\section{Ramp-rate dependence of the field-nucleated threshold voltage}

A chalcogenide selector is ramped from zero voltage until a nucleation event switches it. The event is random, so the threshold voltage has a distribution, and its median depends on the ramp rate. This appendix derives the median from a voltage-dependent nucleation rate, bounds the error of the low-voltage approximation, and obtains the logarithmic dependence on the ramp rate.

\subsection{Premises and conventions}

Voltages are positive magnitudes measured across the cell, and $\ln$ is the natural logarithm. The derivation rests on three premises.

\begin{enumerate}
\item The voltage rises linearly from zero,
\begin{equation}
V(t)=rt,\qquad t\ge 0,
\label{eq:ramp}
\end{equation}
with a constant ramp rate $r>0$. The cell is unswitched at $t=0$.
\item If the cell is unswitched at time $t$, the probability that a nucleation event occurs between $t$ and $t+dt$ is $\lambda(V(t))\,dt$ to first order in $dt$, where
\begin{equation}
\lambda(V)=\frac{1}{\tau_0}\,e^{-A/V},\qquad \lambda(0)=0 .
\label{eq:rate}
\end{equation}
The time $\tau_0>0$ and the voltage $A>0$ are constant during the ramp. The rate depends on the instantaneous voltage and not on the earlier course of the ramp.
\item The first nucleation event switches the cell without delay. The threshold voltage is the voltage at that instant.
\end{enumerate}

The value $\lambda(0)=0$ makes the rate continuous, because $e^{-A/V}\to 0$ as $V\to 0$ from above. In terms of an activation barrier, Eq.~(\ref{eq:rate}) corresponds to a barrier $k_{\mathrm B}TA/V$ at temperature $T$. A constant $A$ therefore requires that the product of barrier and voltage, divided by $k_{\mathrm B}T$, stays constant during the ramp.

The median threshold voltage $V_m$ is defined by the condition that the cell has switched with probability $1/2$ when the ramp reaches $V_m$.

\subsection{Survival probability}

Let $S(t)$ be the probability that the cell is still unswitched at time $t$. To be unswitched at $t+dt$, it must be unswitched at $t$ and have no event in the following interval. The second premise gives
\begin{equation}
S(t+dt)=S(t)\left[1-\lambda(V(t))\,dt\right]
\end{equation}
to first order in $dt$. Subtracting $S(t)$, dividing by $dt$ and letting $dt\to0$ yields
\begin{equation}
\frac{dS}{dt}=-\lambda(V(t))\,S(t),\qquad S(0)=1 .
\end{equation}
This linear equation has the solution
\begin{equation}
S(t)=\exp\left[-\int_0^t\lambda(V(t'))\,dt'\right].
\end{equation}
The ramp maps time onto voltage one to one. With $u=rt'$ and $dt'=du/r$, the survival probability as a function of the voltage reached is
\begin{equation}
S(V)=\exp\left[-\frac{I(V)}{r\tau_0}\right],\qquad
I(V)=\int_0^V e^{-A/u}\,du .
\label{eq:survival}
\end{equation}
Setting $S(V_m)=1/2$ and taking the logarithm gives the full median equation
\begin{equation}
I(V_m)=r\tau_0\ln 2 .
\label{eq:fullmedian}
\end{equation}
The integrand of $I$ is positive for $u>0$ and tends to 1 as $u\to\infty$. Hence $I$ rises strictly from zero to infinity, and Eq.~(\ref{eq:fullmedian}) has one and only one solution for every $r>0$.

\subsection{Reduction of the integral}

The dimensionless variable
\begin{equation}
x=\frac{A}{V}
\end{equation}
is large when $V\ll A$. In $I(V)$ substitute $A/u=x+y$. Then $u=A/(x+y)$ and $du=-A\,dy/(x+y)^2$. The limit $u\to0$ becomes $y\to\infty$, and $u=V$ becomes $y=0$. Reversing the limits removes the minus sign:
\begin{equation}
I(V)=A\int_0^\infty\frac{e^{-x-y}}{(x+y)^2}\,dy .
\end{equation}
Taking $e^{-x}/x^2$ out of the integral gives
\begin{equation}
I(V)=\frac{V^2}{A}\,e^{-A/V}K(x),\qquad
K(x)=\int_0^\infty\frac{e^{-y}}{(1+y/x)^2}\,dy .
\label{eq:factored}
\end{equation}
No approximation has been made. The factor $K$ can also be written with the exponential integral $E_2$. The substitution $w=1+y/x$ gives
\begin{equation}
K(x)=x e^x E_2(x),\qquad
E_2(x)=\int_1^\infty\frac{e^{-xw}}{w^2}\,dw .
\label{eq:E2}
\end{equation}

Two bounds on $K$ control the approximation. Since $(1+y/x)^{-2}<1$ for $y>0$,
\begin{equation}
K(x)<\int_0^\infty e^{-y}\,dy=1 .
\end{equation}
For a lower bound, integrate by parts, using $-e^{-y}$ as the antiderivative of $e^{-y}$:
\begin{equation}
K(x)=1-\frac{2}{x}\int_0^\infty\frac{e^{-y}}{(1+y/x)^3}\,dy .
\end{equation}
The last integral is smaller than $K(x)$, because its integrand contains one more factor $(1+y/x)^{-1}<1$. Thus $K(x)>1-(2/x)\,K(x)$. Solving this inequality for $K$ and combining it with the upper bound gives
\begin{equation}
\frac{x}{x+2}<K(x)<1 .
\label{eq:bounds}
\end{equation}
Both bounds approach 1 as $x\to\infty$, so $K(x)\to1$ when $V/A\to0$.

\subsection{Median at low voltage}

Inserting Eq.~(\ref{eq:factored}) into the full median equation and multiplying by $A$ gives
\begin{equation}
V_m^2e^{-A/V_m}K(A/V_m)=Ar\tau_0\ln2 .
\label{eq:withK}
\end{equation}
For $V_m\ll A$, replace $K$ by its limit 1. The resulting approximation to the median is denoted by $V_*$ and satisfies
\begin{equation}
V_*^2e^{-A/V_*}=Ar\tau_0\ln2 .
\label{eq:result}
\end{equation}
This is the low-voltage median equation. Its left side has the derivative
\begin{equation}
\frac{d}{dV}\left(V^2e^{-A/V}\right)=V\left(2+\frac{A}{V}\right)e^{-A/V}>0,
\end{equation}
and it rises from zero to infinity, so $V_*$ is unique.

The equation can be solved in closed form. Put $x_*=A/V_*$. Dividing Eq.~(\ref{eq:result}) by $A^2$ and inverting gives
\begin{equation}
x_*^2e^{x_*}=\frac{A}{r\tau_0\ln2} .
\end{equation}
Both sides are positive. Taking the square root and halving produces
\begin{equation}
\frac{x_*}{2}e^{x_*/2}
=\frac12\sqrt{\frac{A}{r\tau_0\ln2}} .
\end{equation}
The principal Lambert function $W$ is defined for a positive argument $q$ by the positive solution of $W(q)e^{W(q)}=q$. Therefore
\begin{equation}
V_*=\frac{A}{2}\left[W\!\left(\frac12\sqrt{\frac{A}{r\tau_0\ln2}}\right)\right]^{-1} .
\label{eq:lambert}
\end{equation}

\subsection{Error of the approximation}

Let $x_m=A/V_m$ and define
\begin{equation}
L=\ln\frac{A}{r\tau_0\ln2} .
\end{equation}
The logarithms of Eqs.~(\ref{eq:withK}) and (\ref{eq:result}) then read
\begin{equation}
x_m+2\ln x_m-\ln K(x_m)=L,\qquad
x_*+2\ln x_*=L .
\label{eq:logs}
\end{equation}
Subtracting the first equation from the second gives
\begin{equation}
x_*-x_m+2\ln\frac{x_*}{x_m}=-\ln K(x_m) .
\end{equation}
The right side is positive because $K<1$. The left side increases with $x_*$ and vanishes at $x_*=x_m$, so $x_*>x_m$. Both terms on the left are then positive, and the first is smaller than their sum. With the lower bound on $K$ and $\ln(1+q)<q$ for $q>0$,
\begin{equation}
0<x_*-x_m<-\ln K(x_m)<\ln\left(1+\frac{2}{x_m}\right)<\frac{2}{x_m}.
\end{equation}
Since $V_m/V_*=x_*/x_m$, division by $x_m$ yields
\begin{equation}
0<\frac{V_m-V_*}{V_*}<2\left(\frac{V_m}{A}\right)^2 .
\label{eq:error}
\end{equation}
The approximation thus lies below the full median, with a relative error smaller than twice the square of $V_m/A$.

\subsection{Dependence on the ramp rate}

Hold $A$ and $\tau_0$ fixed. Then $dL/d\ln r=-1$. Differentiating the second relation in Eq.~(\ref{eq:logs}) gives
\begin{equation}
\left(1+\frac{2}{x_*}\right)\frac{dx_*}{d\ln r}=-1,
\qquad
\frac{dx_*}{d\ln r}=-\frac{x_*}{x_*+2}.
\label{eq:dx}
\end{equation}
Because $V_*=A/x_*$,
\begin{equation}
\frac{dV_*}{d\ln r}
=-\frac{A}{x_*^2}\frac{dx_*}{d\ln r}
=\frac{V_*}{x_*+2} .
\label{eq:slope}
\end{equation}
The slope is positive: a faster ramp leaves less time at each voltage and moves the median upward. Dividing by $V_*$ gives the local power-law exponent
\begin{equation}
\frac{d\ln V_*}{d\ln r}=\frac{1}{x_*+2},
\end{equation}
which tends to zero as $V_*/A\to0$.

The slope of the full median follows in the same way. Differentiating Eq.~(\ref{eq:fullmedian}) with respect to $\ln r$ gives
\begin{equation}
e^{-A/V_m}\frac{dV_m}{d\ln r}=r\tau_0\ln2=I(V_m).
\end{equation}
Inserting Eq.~(\ref{eq:factored}) and then the bounds on $K$ leads to
\begin{equation}
\frac{V_m}{x_m+2}<
\frac{dV_m}{d\ln r}=\frac{V_m^2}{A}K(x_m)
<\frac{V_m^2}{A}.
\label{eq:fullslope}
\end{equation}

The logarithmic law itself is obtained by solving the logarithm of Eq.~(\ref{eq:result}) for the voltage in the exponent:
\begin{equation}
V_*=\frac{A}{\ln\left[V_*^2/(Ar\tau_0\ln2)\right]} .
\label{eq:inverse}
\end{equation}
The median is inversely proportional to a logarithm that decreases as $r$ increases. The voltage inside the logarithm changes too, and this produces the difference between the slope $-1$ and the slope $-x_*/(x_*+2)$ in Eq.~(\ref{eq:dx}). As $r\to0$, $L\to\infty$ and $x_*\to\infty$. Dividing the second relation in Eq.~(\ref{eq:logs}) by $x_*$ gives
\begin{equation}
\frac{L}{x_*}=1+\frac{2\ln x_*}{x_*}\longrightarrow1,
\end{equation}
and hence the leading form
\begin{equation}
V_*\sim\frac{A}{\ln[A/(r\tau_0\ln2)]},\qquad r\to0 .
\label{eq:leading}
\end{equation}
Its relative correction contains $2\ln x_*/x_*$, which decays more slowly than the error bound in Eq.~(\ref{eq:error}).

For a finite change of ramp rate, let $V_1$ and $V_2$ be the solutions of Eq.~(\ref{eq:result}) at $r$ and $\rho r$, with $\rho>1$. Subtracting their logarithmic equations gives
\begin{equation}
\frac{A}{V_1}-\frac{A}{V_2}
=\ln\rho-2\ln\frac{V_2}{V_1}.
\label{eq:finite}
\end{equation}
An explicit bound follows from Eq.~(\ref{eq:dx}). Let $x_1=A/V_1$ and $x_2=A/V_2$. The function $x/(x+2)$ increases with $x$, while $x_*$ falls as the ramp is accelerated. The magnitude of the slope is therefore largest at the initial rate, so
\begin{equation}
x_1-x_2<\frac{x_1}{x_1+2}\ln\rho .
\end{equation}
If $\ln\rho<x_1+2$, rearrangement gives
\begin{equation}
1<\frac{V_2}{V_1}<
\left(1-\frac{\ln\rho}{x_1+2}\right)^{-1}.
\label{eq:ratio}
\end{equation}

\subsection{Equivalent time and spread}

Equation~(\ref{eq:withK}) can be read as a balance between a rate and a time. Dividing it by $Ar\tau_0$ gives
\begin{equation}
\lambda(V_m)\,t_{\mathrm{eq}}=\ln2,\qquad
t_{\mathrm{eq}}=\frac{V_m^2}{Ar}K(x_m).
\label{eq:teq}
\end{equation}
At a constant voltage $V_m$, the survival probability after a time $t$ is $e^{-\lambda(V_m)t}$. Thus $t_{\mathrm{eq}}$ is the median waiting time at that constant voltage. Its ratio to the ramp time $V_m/r$ is $K(x_m)V_m/A$, which is smaller than $V_m/A$.

The same function gives the spread of the distribution. Let $V_p$ be the voltage by which the cell has switched with probability $p$, where $0<p<1$. Setting $S(V_p)=1-p$ in Eq.~(\ref{eq:survival}) yields
\begin{equation}
I(V_p)=r\tau_0\ln\frac{1}{1-p}.
\label{eq:quantile}
\end{equation}
A quantile is therefore found by replacing $\ln2$ in the full median equation by $\ln[1/(1-p)]$. For the lower and upper quartiles, the replacement is $\ln(4/3)$ and $\ln4$, respectively.

\subsection{Numerical illustration}

Consider a model of a selector-only As--Ge--Se cell with $A$ = 60 V, ramped at $r$ = 10⁷ V/s. The time constant is an assumed parameter, $\tau_0$ = 0.1 ps. The voltages below are results for this model cell.

The logarithm is $L$ = 18.3. Equation~(\ref{eq:lambert}) gives $x_*$ = 13.1 and
\begin{equation}
V_*=4.57\ \mathrm{V}.
\end{equation}
Solving the full median equation, with $K$ evaluated from Eq.~(\ref{eq:E2}), gives $V_m$ = 4.61 V. The approximation is therefore low by 0.90\% of $V_*$, within the bound of 1.2\% from Eq.~(\ref{eq:error}). At $V_*$ the survival probability is $e^{-K(x_*)\ln2}$ = 0.545, slightly above $1/2$.

The leading form in Eq.~(\ref{eq:leading}) gives 3.28 V. It underestimates $V_*$ by 28\%, so the voltage inside the logarithm of Eq.~(\ref{eq:inverse}) has to be retained for this cell.

Replacing $K$ by 1 in Eq.~(\ref{eq:withK}), and then reducing the result to the leading form in Eq.~(\ref{eq:leading}), gives the two approximations plotted with the full median against the ramp rate, for fixed $A$ = 60 V and $\tau_0$ = 0.1 ps. The curve of $V_*$ stays close to that of $V_m$ and falls slightly below it toward fast ramps, whereas the leading form lies well below both over the whole range.

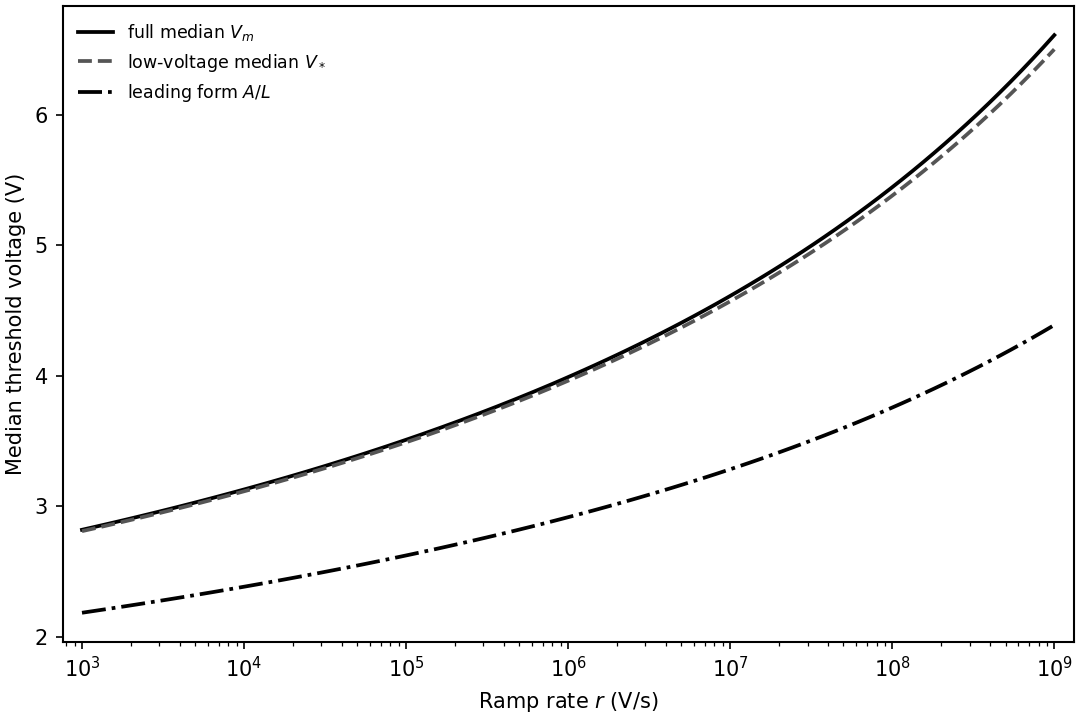

The ramp reaches $V_m$ after 461 ns. The equivalent time at constant voltage is $t_{\mathrm{eq}}$ = 31.0 ns. The quartiles from Eq.~(\ref{eq:quantile}) are 4.35 V and 4.84 V, which gives an interquartile width of 0.483 V.

Now accelerate the ramp by a factor $\rho$ = 10. Equation~(\ref{eq:lambert}) gives 5.38 V, an increase by the factor 1.18. The bound in Eq.~(\ref{eq:ratio}) is 1.18. The full median rises from 4.61 V to 5.45 V. A tenfold faster ramp thus raises the median threshold voltage of the model cell by 18\%.